# Thermal stress in a cross-oriented tin bicrystal

## Result

Two equal flat tin lamellae are bonded with their in-plane $c$ axes at right angles, kept flat, and left free of net in-plane force. After a temperature change $\Delta T$ each grain carries a stress $\sigma_c$ along its own $c$ axis and the opposite stress $\sigma_a$ along its in-plane $a$ axis:

$$\sigma_c=-\sigma_a=\sigma,\qquad \sigma=-\frac{(\alpha_c-\alpha_a)\,\Delta T}{S},\qquad S=s_{11}+s_{33}-2s_{13}. \tag{1}$$

Here $\alpha_a$ and $\alpha_c$ are the expansion coefficients along the crystal axes and the $s_{ij}$ are the elastic compliances. The pair expands equally in both in-plane directions, with the mean coefficient

$$\bar\alpha=\frac{(s_{11}-s_{13})\,\alpha_c+(s_{33}-s_{13})\,\alpha_a}{S}. \tag{2}$$

Surroundings that expand with the coefficient $\bar\alpha$ exert no in-plane force on the pair, and they leave the stress (1) in place. For $\alpha_c\neq\alpha_a$ and $\Delta T\neq0$, no value of the surroundings' expansion coefficient makes the grains stress-free.

## Premises and conventions

The result holds under the following premises.

1. Tin is modelled as a linear elastic tetragonal crystal of class $4/mmm$. The compliances are in Voigt notation, with axes 1 and 2 along the two $a$ axes and axis 3 along $c$. The compliance matrix is positive definite, and neither it nor the expansion coefficients depend on temperature.
2. Grain 1 fills $0<z<h$ and has $c$ along $x$. Grain 2 fills $-h<z<0$ and has $c$ along $y$. Each grain has one $a$ axis in the plane and the other along $z$.
3. The lamellae are laterally unbounded and kept flat, so that stress and strain are uniform within each grain. The outer faces are free of traction.
4. The interface neither slides nor opens.
5. The temperature $T$ is uniform, both grains are stress-free at $T_0$, and $\Delta T=T-T_0$. Strains are small and tension is positive.

We write $\Delta\alpha=\alpha_c-\alpha_a$, and angle brackets denote the average over the two grains.

Free faces and uniform fields give $\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0$. The in-plane shear strain is common to both grains and equals $s_{44}\sigma_{xy}$ in each, so $\sigma_{xy}$ vanishes when no net shear force acts. Hooke's law for either grain, written along its own in-plane axes, then reduces to

$$\varepsilon_c=s_{33}\sigma_c+s_{13}\sigma_a+\alpha_c\Delta T,\qquad \varepsilon_a=s_{13}\sigma_c+s_{11}\sigma_a+\alpha_a\Delta T. \tag{3}$$

The bond requires equal in-plane strains in the two grains, which are labelled by superscripts:

$$\varepsilon_c^{(1)}=\varepsilon_a^{(2)}=\varepsilon_{xx},\qquad \varepsilon_a^{(1)}=\varepsilon_c^{(2)}=\varepsilon_{yy}. \tag{4}$$

The elastic energy per unit volume of a grain is

$$u=\tfrac12\left(s_{33}\sigma_c^2+2s_{13}\sigma_c\sigma_a+s_{11}\sigma_a^2\right). \tag{5}$$

This form is positive definite by premise 1. Putting $\sigma_a=-\sigma_c$ shows that $S>0$, and putting $\sigma_a=\sigma_c$ shows that $s_{11}+s_{33}+2s_{13}>0$. The determinant $D=s_{11}s_{33}-s_{13}^2$ is positive as well.

## A wrong attempt: matched expansion, hence no stress

**The argument of this section is wrong, and so is its answer (W4).**

A SnAg flip-chip bump is cycled between 0 °C and 100 °C, and its solder is represented by the two lamellae. The surroundings are represented by an imposed strain $\alpha_s\Delta T$ along both $x$ and $y$. They are chosen to match the solder, so that $\alpha_s$ equals the mean coefficient $\bar\alpha$ with which the unloaded flat pair expands.

The attempt treats the pair as one plate with expansion coefficient $\bar\alpha$ and biaxial modulus $M$. The mean stress in this plate is the modulus times the mismatch strain:

$$\langle\sigma_{xx}\rangle=\langle\sigma_{yy}\rangle=M\,(\alpha_s-\bar\alpha)\,\Delta T. \tag{W1}$$

The surroundings are matched, so

$$\langle\sigma_{xx}\rangle=\langle\sigma_{yy}\rangle=0. \tag{W2}$$

Both grains are made of the same substance and nothing pulls on the plate, so the attempt assigns the mean stress to each grain:

$$\sigma_{ij}^{(1)}=\sigma_{ij}^{(2)}=\langle\sigma_{ij}\rangle. \tag{W3}$$

It concludes that at every temperature of the cycle

$$\sigma_c=\sigma_a=0,\qquad u=0\qquad\text{(wrong)}. \tag{W4}$$

On this answer the bump would feel no shear stress and would accumulate no plastic strain in cycling.

## The symptom

The answer (W4) breaks the bond. With zero stress, (3) gives grain 1 the strain $\alpha_c\Delta T$ along $x$, while grain 2 has the strain $\alpha_a\Delta T$ in the same direction. Two lines of length $L$ drawn along $x$ at $T_0$, one on each side of the interface, would then differ in length by

$$\delta=\Delta\alpha\,\Delta T\,L. \tag{6}$$

Along $y$ the difference is $-\delta$. Condition (4) demands zero in both directions, so (W4) contradicts premise 4 whenever $\Delta\alpha\,\Delta T\neq0$.

The same contradiction appears against the surroundings. A stress-free grain that follows the imposed strain needs $\alpha_s=\alpha_c$ along one axis and $\alpha_s=\alpha_a$ along the other. One number $\alpha_s$ cannot satisfy both conditions when the two coefficients differ.

## The faulty line

The fault is (W3). Lines (W1) and (W2) are statements about averages, and both are confirmed below. For equal thicknesses, (W2) says that

$$\sigma_c^{(1)}+\sigma_a^{(2)}=0,\qquad \sigma_a^{(1)}+\sigma_c^{(2)}=0. \tag{7}$$

These are two equations for four stresses, and they admit any values that are equal and opposite in the two grains. The two missing equations are the bond conditions (4). Line (W3) puts equality of stress in their place, although the bond imposes equality of in-plane strain. The grains are of the same substance, but along $x$ and along $y$ they have different expansion coefficients, so each acts as a mismatched neighbour of the other.

## The mended derivation

### Stresses in the grains

Put $p=\sigma_c^{(1)}$ and $q=\sigma_a^{(1)}$. The force balance (7) gives $\sigma_a^{(2)}=-p$ and $\sigma_c^{(2)}=-q$. Inserting Hooke's law (3) into the bond conditions (4) gives, along $x$ and $y$ respectively,

$$s_{33}p+s_{13}q+\alpha_c\Delta T=-s_{11}p-s_{13}q+\alpha_a\Delta T,$$

$$s_{13}p+s_{11}q+\alpha_a\Delta T=-s_{13}p-s_{33}q+\alpha_c\Delta T.$$

Collecting terms yields

$$\begin{aligned}(s_{11}+s_{33})\,p+2s_{13}\,q&=-\Delta\alpha\,\Delta T,\\ 2s_{13}\,p+(s_{11}+s_{33})\,q&=+\Delta\alpha\,\Delta T.\end{aligned} \tag{8}$$

The sum of these equations is $(s_{11}+s_{33}+2s_{13})(p+q)=0$. The first factor is positive, so $q=-p$. The first equation then becomes $Sp=-\Delta\alpha\,\Delta T$, which gives $p=\sigma$. Grain 2 has $\sigma_c^{(2)}=-q=\sigma$ and $\sigma_a^{(2)}=-p=-\sigma$, and (1) is proved.

For $\alpha_c>\alpha_a$, heating compresses each grain along its $c$ axis and stretches it along its in-plane $a$ axis. The principal stresses are $\sigma$, $-\sigma$ and $0$, which is a state of pure shear. The largest shear stress is $|\sigma|$, and it acts on the planes that contain $z$ and bisect the angle between the two in-plane axes.

### Mean expansion

Putting (1) back into (3) gives

$$\varepsilon_c=(s_{33}-s_{13})\,\sigma+\alpha_c\Delta T=\bar\alpha\,\Delta T,\qquad \varepsilon_a=(s_{13}-s_{11})\,\sigma+\alpha_a\Delta T=\bar\alpha\,\Delta T,$$

with $\bar\alpha$ as in (2). The two strains agree, so the length difference (6) is removed. The coefficient $\bar\alpha$ is weighted by the compliances and differs from the arithmetic mean by

$$\bar\alpha-\frac{\alpha_a+\alpha_c}{2}=\frac{(s_{11}-s_{33})\,\Delta\alpha}{2S}. \tag{9}$$

### Flatness

The stresses (1) have no net force, but they have the moments per unit width

$$\int_{-h}^{h}\sigma_{xx}\,z\,dz=\sigma h^2,\qquad \int_{-h}^{h}\sigma_{yy}\,z\,dz=-\sigma h^2.$$

The constraint that keeps the pair flat in premise 3 supplies these moments. In a mirror-symmetric stack of equal lamellae in the order 1, 2, 2, 1 the stress is even about the midplane and the moments cancel, so (1) holds there without outer couples.

### Surroundings of any expansion coefficient

Let the surroundings impose $\varepsilon_c=\varepsilon_a=\alpha_s\Delta T$ with arbitrary $\alpha_s$, so that a net force is allowed. Solving (3) gives, in both grains,

$$\begin{aligned}\sigma_c&=\frac{s_{11}(\alpha_s-\alpha_c)-s_{13}(\alpha_s-\alpha_a)}{D}\,\Delta T,\\ \sigma_a&=\frac{s_{33}(\alpha_s-\alpha_a)-s_{13}(\alpha_s-\alpha_c)}{D}\,\Delta T.\end{aligned} \tag{10}$$

Each in-plane direction is a $c$ axis in one grain and an $a$ axis in the other, so the mean stress is

$$\langle\sigma_{xx}\rangle=\langle\sigma_{yy}\rangle=\frac{\sigma_c+\sigma_a}{2}=M(\alpha_s-\bar\alpha)\,\Delta T,\qquad M=\frac{S}{2D}. \tag{11}$$

This confirms (W1) and (W2). At $\alpha_s=\bar\alpha$ the force balance (7) holds, and (10) reduces to (1).

At fixed temperature, the derivative of $u$ with respect to the imposed strain $\alpha_s\Delta T$ is $\sigma_c+\sigma_a$. At the matched point, (5) gives $u=S\sigma^2/2$. Integrating (11) from that point yields

$$u=\frac{(\Delta\alpha\,\Delta T)^2}{2S}+M\,(\alpha_s-\bar\alpha)^2\,\Delta T^2. \tag{12}$$

Matching the surroundings removes the second term and thereby minimises the energy. The first term is independent of $\alpha_s$ and is positive for $\Delta\alpha\,\Delta T\neq0$, which proves that no choice of $\alpha_s$ makes the grains stress-free.

## Size of the error in the bump

### Elastic grains

The solder is treated as a single phase with the following assumed parameters, and all numbers below belong to this model.

| Assumed parameter | Value |
|---|---|
| $\alpha_a$ | 1.5 × 10⁻⁵ K⁻¹ |
| $\alpha_c$ | 3.0 × 10⁻⁵ K⁻¹ |
| $s_{11}$ | 0.04 GPa⁻¹ |
| $s_{33}$ | 0.015 GPa⁻¹ |
| $s_{13}$ | −0.005 GPa⁻¹ |
| Length $L$ across the bump | 100 µm |

They give $S$ = 0.0650 GPa⁻¹, $M$ = 56.5 GPa and $\bar\alpha$ = 2.54 × 10⁻⁵ K⁻¹. The grains are assumed stress-free at the cold end of the cycle, so that $\Delta T$ = 100 K at the hot end. With matched surroundings the two answers at 100 °C are:

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Mean in-plane stress (MPa) | 0 | 0 |
| Stress along $c$ (MPa) | 0 | −23.1 |
| Stress along in-plane $a$ (MPa) | 0 | 23.1 |
| Largest shear stress (MPa) | 0 | 23.1 |
| Elastic energy density (kJ/m³) | 0 | 17.3 |
| Length difference across the interface (µm) | 0.150 | 0 |

The attempt gets the mean stress right and misses the whole of the stress in the grains.

The two stresses in a grain pass through zero at different values of $\alpha_s$, so they never vanish together. The plot shows $\sigma_c$ and $\sigma_a$ from (10) and their mean (11) as $\alpha_s$ runs from $\alpha_a$ to $\alpha_c$, for the assumed parameters and $\Delta T$ = 100 K. At $\alpha_s=\bar\alpha$ the mean crosses zero, while $\sigma_a$ lies 23.1 MPa above it and $\sigma_c$ equally far below.

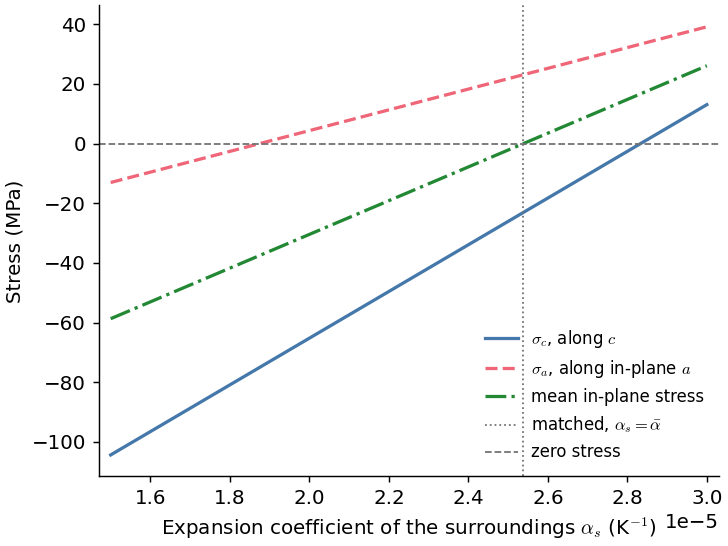

Matching the surroundings to the arithmetic mean, $\alpha_s$ = 2.25 × 10⁻⁵ K⁻¹, does not rescue (W4). Equations (10) then give $\sigma_c$ = −45.7 MPa and $\sigma_a$ = 13.0 MPa, and the energy density (12) rises to 22.0 kJ/m³.

A different stress-free temperature does not rescue it either. By (1), a cycle of temperature range $\Delta T_r$ sweeps $\sigma$ through the range $|\Delta\alpha|\Delta T_r/S$, here 23.1 MPa, whatever $T_0$ is. The peak magnitude of the stress is therefore at least 11.5 MPa, the value reached when $T_0$ lies in the middle of the cycle.

### Plastic grains

To find the error in plastic strain, take a pair kept free of net in-plane force. The force balance (7) is then the boundary condition throughout the cycle, in place of an imposed strain. Let the grains be elastic and perfectly plastic, with the von Mises criterion, its associated flow rule and an assumed shear yield stress $k$ = 10 MPa. A half turn about the in-plane diagonal $x=y$ exchanges the grains. We assume that the plastic flow shares this symmetry, so that the grains have the same plastic strains $\varepsilon_c^p$ and $\varepsilon_a^p$ along their own axes. These add to the thermal strains in (3). With $\gamma_p=\varepsilon_c^p-\varepsilon_a^p$, equations (8) hold with $\Delta\alpha\,\Delta T+\gamma_p$ in place of $\Delta\alpha\,\Delta T$. The stress remains a pure shear and obeys

$$S\sigma=-(\Delta\alpha\,\Delta T+\gamma_p),\qquad |\sigma|\le k. \tag{13}$$

After a temperature reversal at yield, the stress crosses elastically from one limit to the other, which takes up the mismatch strain $2kS$. Plastic flow therefore recurs in each half cycle if $\Delta T_r$ exceeds $2kS/|\Delta\alpha|$. This threshold is 86.7 K in the model, below the range of 100 K.

The rest of the mismatch is taken up plastically at $|\sigma|=k$. The plastic work per unit volume is $\sigma\,d\varepsilon_c^p-\sigma\,d\varepsilon_a^p=\sigma\,d\gamma_p$, and each closed cycle contains two stretches of flow. The plastic shear strain range and the work per cycle are thus

$$\Delta\gamma_p=|\Delta\alpha|\,\Delta T_r-2kS,\qquad w=2k\,\Delta\gamma_p. \tag{14}$$

From the first arrival at the hot end onward, the force-free pair undergoes a plastic shear strain range of 2.00 × 10⁻⁴ and dissipates 4 kJ/m³ in every cycle, where the wrong attempt predicts zero for both.